\section*{Stripes and bubbles in the $N=2$ Landau level of a Ge/SiGe hole gas}

\subsection*{Problem}

Holes of charge $+e$ and sheet density $p=5 \times 10^{11}\ \mathrm{cm^{-2}}$ occupy a Ge quantum well that lies in the $xy$ plane between SiGe barriers. A perpendicular field $B$ sets the filling factor $\nu=9/2$. Use SI units and the following model, to which all numerical results refer.

\begin{itemize}
\item The holes form one parabolic band with assumed masses $m=0.07\,m_e$ in the plane and $m_z=0.2\,m_e$ along $z$. The well is harmonic, with an assumed level spacing $\hbar\omega_0=40$ meV. It is treated in the thin limit: the holes interact as a sheet of zero thickness, and the $z$ motion follows the in-plane motion adiabatically in its ground state.
\item The interaction is $V(q)=e^2/(2\varepsilon_r\varepsilon_0q)$. The compiled static dielectric constant of Ge, $\varepsilon_r=16.2$ (Ioffe Institute), is taken for well and barriers at all temperatures. A uniform background cancels the direct term at $q=0$.
\item The spin splitting is assumed to lie between zero and the cyclotron energy at every tilt. Then $\nu=2N+\nu^*$, where $\nu^*$ is the filling of the lower spin branch of Landau level $N$. This branch is treated in the Hartree--Fock approximation. All other levels are inert: they neither mix with it nor screen.
\end{itemize}

\begin{enumerate}
\item[(a)] Find $B$, the magnetic length $\ell$, the cyclotron radius $R_c$, the cyclotron energy and the Coulomb energy $E_C=e^2/(4\pi\varepsilon_r\varepsilon_0\ell)$.
\item[(b)] Derive the Hartree--Fock energy of a periodic modulation of the partly filled level.
\item[(c)] Show that the uniform state becomes unstable on cooling. Find the wave number $q_*$ and the temperature $T_c$ of the instability.
\item[(d)] Compare stripes with a triangular pattern, building both from wave vectors of length $q_*$ alone and keeping the free energy to fourth order in the amplitude. Which is lower at $\nu^*=1/2$? At the same field a gate then sets $\nu^*=0.45$. Find the temperature range of the triangular pattern, its lattice constant and the number of holes of level $N$ per cell.
\item[(e)] At $\nu^*=1/2$ a field $B_\parallel$ is added along $x$, so that the total field is tilted by $\Theta=70^\circ$ from the normal. To first order in the resulting anisotropy, find the direction of the stripes and the difference in $T_c$ between the two principal orientations.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Scales}

Each spin branch holds $N_\phi=\mathcal A/(2\pi\ell^2)$ orbitals in an area $\mathcal A$, with $\ell^2=\hbar/(eB)$. Hence $\nu=hp/(eB)$, and $\nu=9/2$ means $N=2$, $\nu^*=1/2$. We obtain
\begin{align}
B&=\frac{h}{e}\,\frac{p}{\nu}=\frac{(4136\ \mathrm{T\,nm^2})(0.00500\ \mathrm{nm^{-2}})}{9/2}=4.60\ \mathrm{T},\\
\ell&=\left(\frac{658.2\ \mathrm{T\,nm^2}}{4.595\ \mathrm{T}}\right)^{1/2}=11.97\ \mathrm{nm},\\
E_C&=\frac{1440\ \mathrm{meV\,nm}}{16.2\times 11.97\ \mathrm{nm}}=7.43\ \mathrm{meV}.
\end{align}
The cyclotron radius is $R_c=\ell\sqrt{2N+1}=26.8$ nm, and the cyclotron energy is $\hbar eB/m=7.60$ meV.

\subsubsection*{(b) Hartree--Fock energy}

Write the position as $\mathbf r=\mathbf R+\boldsymbol\xi$. The guiding centre $\mathbf R$ commutes with the cyclotron coordinate $\boldsymbol\xi$ and obeys $[R_x,R_y]=\pm i\ell^2$; the sign depends on the field direction and drops out below. From here on $x=q\ell$ denotes the scaled wave number, and $t=x^2/2$. With a suitable phase of the Landau-level ladder operator $a$, we have $\mathbf q\cdot\boldsymbol\xi=\sqrt t\,(a+a^\dagger)$. Normal ordering gives the form factor
\begin{equation}
F_N(x)=\langle N|e^{i\mathbf q\cdot\boldsymbol\xi}|N\rangle
=e^{-t/2}\sum_{j=0}^N\binom Nj\frac{(-t)^j}{j!}=e^{-t/2}L_N(t),
\end{equation}
where $L_N$ is the Laguerre polynomial. The guiding centres therefore interact through $W=VF_N^2$.

A Hartree--Fock state is specified by its one-particle density matrix within the level,
\begin{equation}
\hat n=\sum_{\mathbf q}\Delta(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R},\qquad \Delta(0)=\nu^*.
\end{equation}
The energy is quadratic in $\Delta$ and invariant under translations, so it is a sum of independent terms in $|\Delta(\mathbf q)|^2$. Each coefficient can be found from a modulation along one axis. In the eigenstates $|X\rangle$ of $R_x$, such a modulation has occupations $n(X)=\sum_q\Delta(q)e^{iqX}$. The operator $e^{i\mathbf k\cdot\mathbf R}$ shifts $X$ by $k_y\ell^2$ and multiplies by a phase. The direct term thus requires $k_y=0$, while the exchange term couples orbitals a distance $k_y\ell^2$ apart:
\begin{equation}
E=\frac1{2\mathcal A}\sum_{k_x\ne0}W(k_x,0)\Big|\sum_Xn(X)e^{ik_xX}\Big|^2
-\frac1{2\mathcal A}\sum_{\mathbf k}W(\mathbf k)\sum_Xn(X)\,n(X+k_y\ell^2).
\end{equation}
The last sum over $X$ equals $N_\phi\sum_q|\Delta(q)|^2\cos(qk_y\ell^2)$. Dropping the $q=0$ term, which is constant at fixed filling, and restoring a general direction of $\mathbf q$, we find
\begin{equation}
\frac{E}{N_\phi}=\frac12\sum_{\mathbf q\ne0}U(\mathbf q)|\Delta(\mathbf q)|^2,\qquad
U(\mathbf q)=\frac{W(\mathbf q)}{2\pi\ell^2}-\int\frac{d^2k}{(2\pi)^2}\,W(\mathbf k)\cos\!\big[\ell^2(\mathbf k\times\mathbf q)_z\big].
\label{eq:U}
\end{equation}
Since $V=2\pi\ell^2E_C/x$, the angular integration gives $U=E_C\,u(x)$ with
\begin{equation}
u(x)=\frac{F_N(x)^2}{x}-\mathcal I_0(x),\qquad
\mathcal I_n(x)=\int_0^\infty F_N(y)^2J_n(xy)\,dy,
\label{eq:u}
\end{equation}
where $J_n$ is a Bessel function. The first term is the Hartree potential and the second is exchange.

For $N=2$ we have $L_2=1-2t+t^2/2$, so $L_2^2=\sum_jc_jt^j$ with $(c_0,\dots,c_4)=(1,-4,5,-2,\tfrac14)$. Integrating the power series of $J_n$ term by term gives confluent hypergeometric functions:
\begin{equation}
\mathcal I_n(x)=\frac{t^{n/2}}{\sqrt2\,n!}\sum_{j=0}^4c_j\,\Gamma\!\Big(j+\frac{n+1}2\Big)\,
{}_1F_1\!\Big(j+\frac{n+1}2;\,n+1;\,-t\Big).
\label{eq:In}
\end{equation}

\subsubsection*{(c) Instability of the uniform state}

The free energy per orbital is $f=E/N_\phi+k_BT\,\mathrm{tr}\,s(\hat n)$, where $s(n)=n\ln n+(1-n)\ln(1-n)$ and $\mathrm{tr}$ is the trace divided by $N_\phi$. Put $\delta\hat n=\hat n-\nu^*$ and $w=\nu^*(1-\nu^*)$. At $n=\nu^*$ the derivatives are $s''=1/w$, $s'''=(2\nu^*-1)/w^2$ and $s''''=2(1-3w)/w^3$. Because $\mathrm{tr}\,e^{i\mathbf q\cdot\mathbf R}=\delta_{\mathbf q,0}$, we have $\mathrm{tr}\,\delta\hat n=0$ and $\mathrm{tr}\,\delta\hat n^2=\sum_{\mathbf q\ne0}|\Delta|^2$. To fourth order, relative to the uniform value $f_0$,
\begin{equation}
f-f_0=\frac12\sum_{\mathbf q\ne0}\Big[U+\frac{k_BT}{w}\Big]|\Delta|^2
+k_BT\left[\frac{2\nu^*-1}{6w^2}\,\mathrm{tr}\,\delta\hat n^3+\frac{1-3w}{12w^3}\,\mathrm{tr}\,\delta\hat n^4\right].
\label{eq:f}
\end{equation}
A mode with $U<0$ is unstable below the temperature $-wU/k_B$. The first to become unstable lies at the minimum $x_*=q_*\ell$ of $u$:
\begin{equation}
k_BT_c=-\nu^*(1-\nu^*)\,u(x_*)\,E_C.
\label{eq:Tc}
\end{equation}

The Hartree term vanishes at the zeros of $F_N$. Laguerre's equation gives
\begin{equation}
F_N''+\frac{F_N'}{x}+\Big(2N+1-\frac{x^2}{4}\Big)F_N=0,\qquad F_N(0)=1.
\end{equation}
For $N\to\infty$ at fixed $qR_c=x\sqrt{2N+1}$ this becomes Bessel's equation. Thus $F_N\to J_0(qR_c)$, with its first zero at $qR_c=j_0=2.405$. For $N=2$ the first zero is $x_0=(4-2\sqrt2)^{1/2}=1.082$, or $qR_c=2.420$. There Eq.~\eqref{eq:In} gives $u(x_0)=-\mathcal I_0(x_0)=-0.469$. Exchange is attractive and unopposed at this wave number, so the uniform state is unstable at low enough temperature.

Numerical minimisation of Eq.~\eqref{eq:u} places the minimum below $x_0$:
\begin{equation}
x_*=1.027,\qquad u(x_*)=0.0041-0.4769=-0.4728.
\end{equation}
Hence $q_*=2.30/R_c=0.0858\ \mathrm{nm^{-1}}$, and at half filling
\begin{equation}
\boxed{T_c=\frac{0.473\times 7.43\ \mathrm{meV}}{4\times 0.0862\ \mathrm{meV/K}}=10.19\ \mathrm{K}.}
\end{equation}

\subsubsection*{(d) Stripes and bubbles}

The two trial states, with real amplitude $\Delta_1$, are
\begin{equation}
\delta\hat n_s=2\Delta_1\cos(\mathbf q_1\cdot\mathbf R),\qquad
\delta\hat n_t=2\Delta_1\sum_{j=1}^3\cos(\mathbf q_j\cdot\mathbf R),
\end{equation}
with $|\mathbf q_j|=q_*$ and $\mathbf q_1+\mathbf q_2+\mathbf q_3=0$. The commutator of the guiding centre gives
\begin{equation}
e^{i\mathbf q\cdot\mathbf R}e^{i\mathbf k\cdot\mathbf R}=e^{i(\mathbf q+\mathbf k)\cdot\mathbf R}\,e^{\mp i\ell^2(\mathbf q\times\mathbf k)_z/2}.
\end{equation}
The trace of a power of $\delta\hat n$ is therefore a sum over closed walks with steps $\pm\mathbf q_j$. Each walk carries a phase equal to $\ell^2$ times its oriented area.

For stripes there are two closed walks of two steps, none of three and six of four, all of zero area. For the triangular pattern there are six walks of two steps, and twelve triangles with phases $\pm\varphi$, where $\varphi=\sqrt3\,x_*^2/4=0.457$. Of the four-step walks, 66 enclose no area and 24 are rhombi with phases $\pm2\varphi$. Thus
\begin{equation}
\mathrm{tr}\,\delta\hat n_t^2=6\Delta_1^2,\qquad
\mathrm{tr}\,\delta\hat n_t^3=12\Delta_1^3\cos\varphi,\qquad
\mathrm{tr}\,\delta\hat n_t^4=(66+24\cos2\varphi)\Delta_1^4.
\end{equation}
Define $\eta=\sqrt{2}\,\Delta_1$ for stripes and $\eta=\sqrt{6}\,\Delta_1$ for the triangular pattern. Equations~\eqref{eq:f} and \eqref{eq:Tc} then give
\begin{equation}
\frac{f-f_0}{k_BT}=\frac\alpha2\eta^2+\beta\eta^3+\gamma\eta^4,\qquad \alpha=\frac1w\Big(1-\frac{T_c}{T}\Big),
\label{eq:landau}
\end{equation}
with the coefficients
\begin{align}
\text{stripes:}\quad&\beta=0,&&\gamma_s=\frac{1-3w}{8w^3},\\
\text{triangular:}\quad&\beta=\frac{(2\nu^*-1)\cos\varphi}{3\sqrt6\,w^2},&&\gamma_t=\kappa\gamma_s,\quad \kappa=\frac{11+4\cos2\varphi}{9}=1.49.
\end{align}
The cubic coefficient is odd in $\nu^*-1/2$.

\paragraph{Half filling.} Here $\beta=0$ for both patterns, and for $\alpha<0$ the minimum of Eq.~\eqref{eq:landau} is $-\alpha^2/(16\gamma)$. Since $\kappa>1$, stripes are lower. They set in continuously at $T_c$, with period
\begin{equation}
\boxed{\Lambda=\frac{2\pi\ell}{x_*}=2.74\,R_c=73.2\ \mathrm{nm}.}
\end{equation}

\paragraph{Away from half filling.} The triangular pattern first reaches $f=f_0$ when $\alpha/2+\beta\eta+\gamma_t\eta^2$ has a double root, that is, at $\alpha=\beta^2/(2\gamma_t)>0$. It therefore appears discontinuously at a temperature $T_1>T_c$.

To locate the crossing with the stripes, put $\eta=-\beta v/\gamma_t$. The stationarity condition $\alpha+3\beta\eta+4\gamma_t\eta^2=0$ gives
\begin{equation}
\alpha=-\frac{\beta^2}{\gamma_t}\,v(4v-3),\qquad
\frac{f_t-f_0}{k_BT}=-\frac{\beta^4}{\gamma_t^3}\,v^3\Big(v-\frac12\Big).
\end{equation}
Equating this free energy to the stripe value $-\alpha^2/(16\gamma_s)$ yields $16v(v-\tfrac12)=\kappa(4v-3)^2$. Stripes need $\alpha<0$, or $v>3/4$, which selects the root
\begin{equation}
v_0=\frac{3\kappa-1+\sqrt{3\kappa+1}}{4(\kappa-1)}=2.95.
\end{equation}
For $v>v_0$, which means temperatures below some $T_2$, the stripes are lower. Converting both values of $\alpha$ to temperatures gives
\begin{equation}
T_1=\frac{T_c}{1-K/2},\qquad T_2=\frac{T_c}{1+Kv_0(4v_0-3)},\qquad
K=\frac{w\beta^2}{\gamma_t}=\frac{4(2\nu^*-1)^2\cos^2\varphi}{27\kappa(1-3w)}.
\end{equation}
The window between $T_2$ and $T_1$ closes at half filling. As $|\nu^*-1/2|$ grows, $w$ falls and $K$ rises, so $T_2$ falls. At a fixed temperature just below the half-filling $T_c$, stripes thus occupy an interval around $\nu^*=1/2$, flanked on both sides by the triangular pattern.

The temperatures $T_1$, $T_c$ and $T_2$ of the fourth-order theory are plotted against $\nu^*$ at the fixed field $B=4.60$ T. Of the states compared, the uniform one is lowest above $T_1$, the triangular pattern between $T_1$ and $T_2$, and the stripes below $T_2$. The three curves touch at half filling, at 10.19 K; on either side $T_1$ stays barely above $T_c$, so the window of the triangular pattern opens almost entirely through the fall of $T_2$.

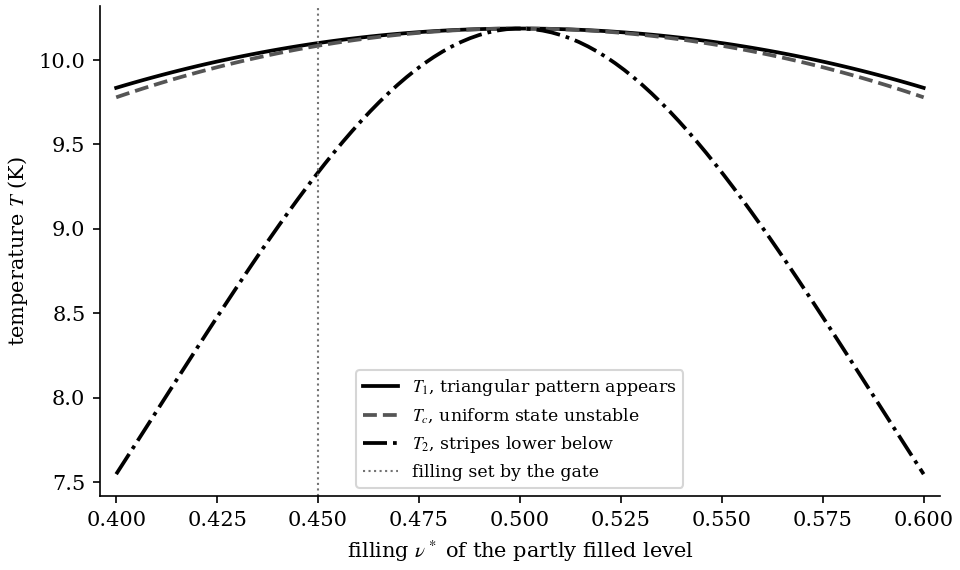

At $\nu^*=0.45$ we have $w=0.2475$, $K=0.00310$ and $T_c=10.08$ K. The triangular pattern is the lowest of the states compared for
\begin{equation}
\boxed{9.335\ \mathrm{K}<T<10.10\ \mathrm{K}.}
\end{equation}
Since $\cos\varphi>0$, the coefficient $\beta$ is negative for $\nu^*<1/2$, and so $\Delta_1>0$. The guiding-centre density then peaks on a triangular lattice, forming bubbles of holes. For $\nu^*>1/2$ the sign of $\Delta_1$ reverses and the bubbles consist of empty orbitals.

The cell area is $(2\pi)^2/|\mathbf q_1\times\mathbf q_2|=\sqrt3\,d^2/2$, where $d$ is the lattice constant. Multiplying it by the density $\nu^*/(2\pi\ell^2)$ gives the mean number $M$ of holes of level $N$ per cell:
\begin{equation}
\boxed{d=\frac{4\pi\ell}{\sqrt3\,x_*}=3.16\,R_c=84.6\ \mathrm{nm},\qquad
M=\frac{4\pi\nu^*}{\sqrt3\,x_*^2}=3.10.}
\end{equation}
If $q_*$ is replaced by the large-$N$ Hartree zero $j_0/R_c$, the same relations read $\Lambda=2.61\,R_c$, $d=3.02\,R_c$ and $M=1.25\,(2N+1)\nu^*$.

\subsubsection*{(e) Tilted field}

The in-plane field is $B_\parallel=B\tan\Theta=12.6$ T. Describe it by the vector potential $-B_\parallel z\,\hat{\mathbf y}$, and let $\boldsymbol\Pi$ be the kinetic momentum in the perpendicular field alone. Completing the square in $z$ gives
\begin{equation}
\frac{(\Pi_y+eB_\parallel z)^2}{2m}+\frac{m_z\omega_0^2z^2}{2}
=\frac{\Pi_y^2}{2m_y}+\frac12\Big(m_z\omega_0^2+\frac{e^2B_\parallel^2}{m}\Big)(z-z_0)^2,
\end{equation}
where $z_0=-eB_\parallel\Pi_y/(mm_z\omega_0^2+e^2B_\parallel^2)$ and
\begin{equation}
\lambda^2\equiv\frac{m_y}{m}=1+\Big(\frac{\hbar eB_\parallel/\sqrt{mm_z}}{\hbar\omega_0}\Big)^2
=1+\Big(\frac{12.4\ \mathrm{meV}}{40\ \mathrm{meV}}\Big)^2=1.095.
\end{equation}
In the adiabatic limit the displaced oscillator contributes a zero-point energy independent of $\Pi_y$. The in-plane Hamiltonian is then $(\lambda\Pi_x^2+\Pi_y^2/\lambda)/(2m\lambda)$.

Because $\xi_x\propto\Pi_y$ and $\xi_y\propto\Pi_x$, the orbit is stretched by $\sqrt\lambda$ along $B_\parallel$ and compressed by the same factor across it. The form factor is again $F_N(x)$ if the scaled wave number $x$ and an angle $\theta$ are now defined by
\begin{equation}
\ell\,\big(\sqrt\lambda\,q_x,\;q_y/\sqrt\lambda\big)=x\,(\cos\theta,\sin\theta).
\end{equation}
This map preserves areas and cross products. It turns the interaction into $V=2\pi\ell^2E_C\,g(\theta)/x$, with $g(\theta)=(\lambda^{-1}\cos^2\theta+\lambda\sin^2\theta)^{-1/2}$. Equation~\eqref{eq:U} becomes
\begin{equation}
u(x,\theta)=g(\theta)\frac{F_N(x)^2}{x}-\int_0^\infty dy\,F_N(y)^2\int_0^{2\pi}\frac{d\psi}{2\pi}\,g(\psi)\cos[xy\sin(\psi-\theta)].
\end{equation}
To first order in $\zeta=\ln\lambda=0.0455$ we have $g=1+\tfrac12\zeta\cos2\theta$. The average of $\cos2\psi\,\cos[xy\sin(\psi-\theta)]$ over $\psi$ is $J_2(xy)\cos2\theta$. Since $u'(x_*)=0$, the shift of the minimum does not change its value at this order, so
\begin{equation}
u_{\min}(\theta)=u(x_*)-\frac\zeta2\,D\cos2\theta,\qquad D=\mathcal I_2(x_*)-\frac{F_2(x_*)^2}{x_*}.
\end{equation}
Equation~\eqref{eq:In} gives $D=0.1092-0.0041=0.1051$. As $D$ and $\zeta$ are positive, $u_{\min}$ is lowest at $\theta=0$. By Eq.~\eqref{eq:Tc} with $w=1/4$,
\begin{equation}
\boxed{T_c(\mathbf q\parallel\mathbf B_\parallel)-T_c(\mathbf q\perp\mathbf B_\parallel)=\frac{\zeta DE_C}{4k_B}
=\frac{0.0355\ \mathrm{meV}}{4\times 0.0862\ \mathrm{meV/K}}=0.103\ \mathrm{K}.}
\end{equation}
The modulation that appears first on cooling has its wave vector along $\mathbf B_\parallel$, so the stripes of the model run perpendicular to the in-plane field.